# Recovering a landing rate from a staircase

Consider a model crystal surface of nine lattice sites with periodic boundaries. One site holds an atom and eight are empty. The atom hops at rate $r_0$, and new atoms land on each empty site at rate $F$. A Monte Carlo program tries moves at random and rejects most of them, and every attempt advances its clock, either by a fixed amount or by a random one with the same mean. The curves below follow from the exact formulas for the two clocks, with rates roughly suited to gallium on GaAs(001) at 700 K. Can $F$ be recovered from their shape?

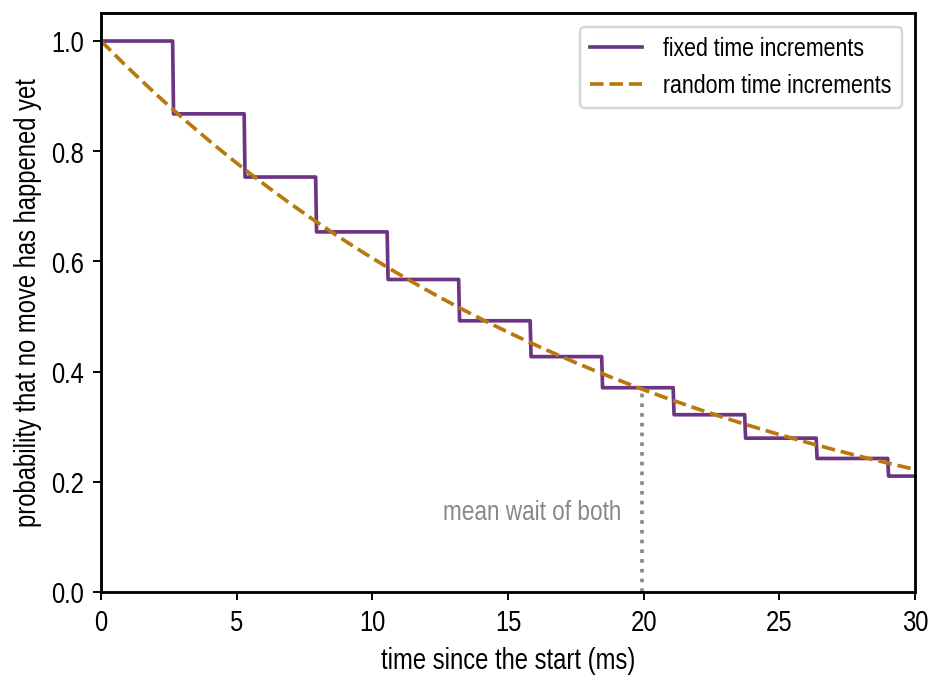

## What each clock records

Let $\Lambda$ be the mean number of trials per unit time, and $p$ the probability that a trial produces a move. The total rate of real moves is then $K=p\Lambda$.

**Fixed increments.** Trials occur at $1/\Lambda,\,2/\Lambda,\,3/\Lambda,\dots$ Nothing has moved by time $t$ if every trial so far has failed:

$$S_{\rm fixed}(t)=(1-p)^{\lfloor\Lambda t\rfloor},$$

where the brackets mean rounding down to a whole number. The width of a tread gives $\Lambda$, and the ratio of successive heights gives $1-p$.

**Random increments.** If the increments are exponentially distributed with mean $1/\Lambda$, the number of trials $n$ in a time $t$ follows a Poisson distribution. Averaging the probability that all of them fail gives

$$S_{\rm random}(t)=\sum_{n=0}^{\infty}\frac{(\Lambda t)^n}{n!}e^{-\Lambda t}(1-p)^n=e^{-p\Lambda t}=e^{-Kt}.$$

Here $\Lambda$ and $p$ survive only as a product. The dashed curve therefore holds one parameter, while the staircase holds two.

## Where the landing rate sits

The real moves are one atom's hops and landings on eight sites, so

$$K=r_0+8F.$$

The dashed curve fixes this sum and cannot divide it between hopping and landing.

The division becomes possible through a detail of the program. Each trial picks one of the nine sites with equal probability, and the trial rate has been set as low as the hopping atom allows, $\Lambda=9r_0$. A hop is then accepted whenever the occupied site is picked, which happens in one trial out of nine. Landings supply the rest of the success probability:

$$p=\frac{K}{\Lambda}=\frac19+\frac{8F}{\Lambda},
\qquad\text{so}\qquad
F=\frac{\Lambda}{8}\left(p-\frac19\right).$$

The landing rate is thus encoded in how far the fractional drop at each step exceeds one ninth.

## Reading the staircase

A single drop is a poor place to measure such a small excess. An error of 0.005 in the height of the second tread would change $F$ by about a quarter. The far end of the staircase is better, because there the same factor has been applied many times.

Count the vertical drops of the purple curve from the left edge up to and including the last one, at about 29.0 ms. Call the count $m$. Then

$$\Lambda=\frac{m}{0.0290\ \mathrm{s}}\approx379\ \mathrm{s^{-1}}.$$

The tread that follows this drop, running into the right edge of the plot, lies at about 0.21. With your value of $m$,

$$1-p=0.21^{1/m}\approx0.868,\qquad p\approx0.132.$$

The excess over $1/9=0.111$ is about 0.021, and therefore

$$F\approx\frac{379\times0.021}{8}\ \mathrm{s^{-1}}\approx1.0\ \mathrm{s^{-1}}.$$

This is one monolayer per second, the value put into the model. If the last height is uncertain by 0.005, $F$ lies between about 0.9 and 1.1 $\mathrm{s^{-1}}$.

## Two tests

The first test uses the other curve. The staircase values give $K=p\Lambda\approx50\ \mathrm{s^{-1}}$. For an exponential, $1/K$ is the time at which the survival probability has fallen to $1/e\approx0.37$. Follow the dashed curve down to that height and read the time below it: its inverse should give the same $K$. The dotted line stands at this place.

The second test asks whether landing is needed at all. Without it, and with $r_0$ unchanged, each drop would leave $8/9$ of the previous height. After $m$ drops the purple curve would stand at $(8/9)^m\approx0.27$. The gap between that height and the tread actually drawn is the accumulated effect of landings, though they make up only about one sixth of the first moves.

One could instead remove landing and raise $r_0$ to $50.1\ \mathrm{s^{-1}}$. The dashed curve would stay exactly where it is. The staircase would not: with $\Lambda=9r_0$, its treads would shrink to 2.2 ms.

The extra information in the staircase comes from the program's clock. Real hops and landings at constant rates follow the dashed law, so observing only the wait for the first move, however often, would yield $K$ alone. To separate $F$ from $r_0$ on such a surface, one would also have to record which kind of move came first.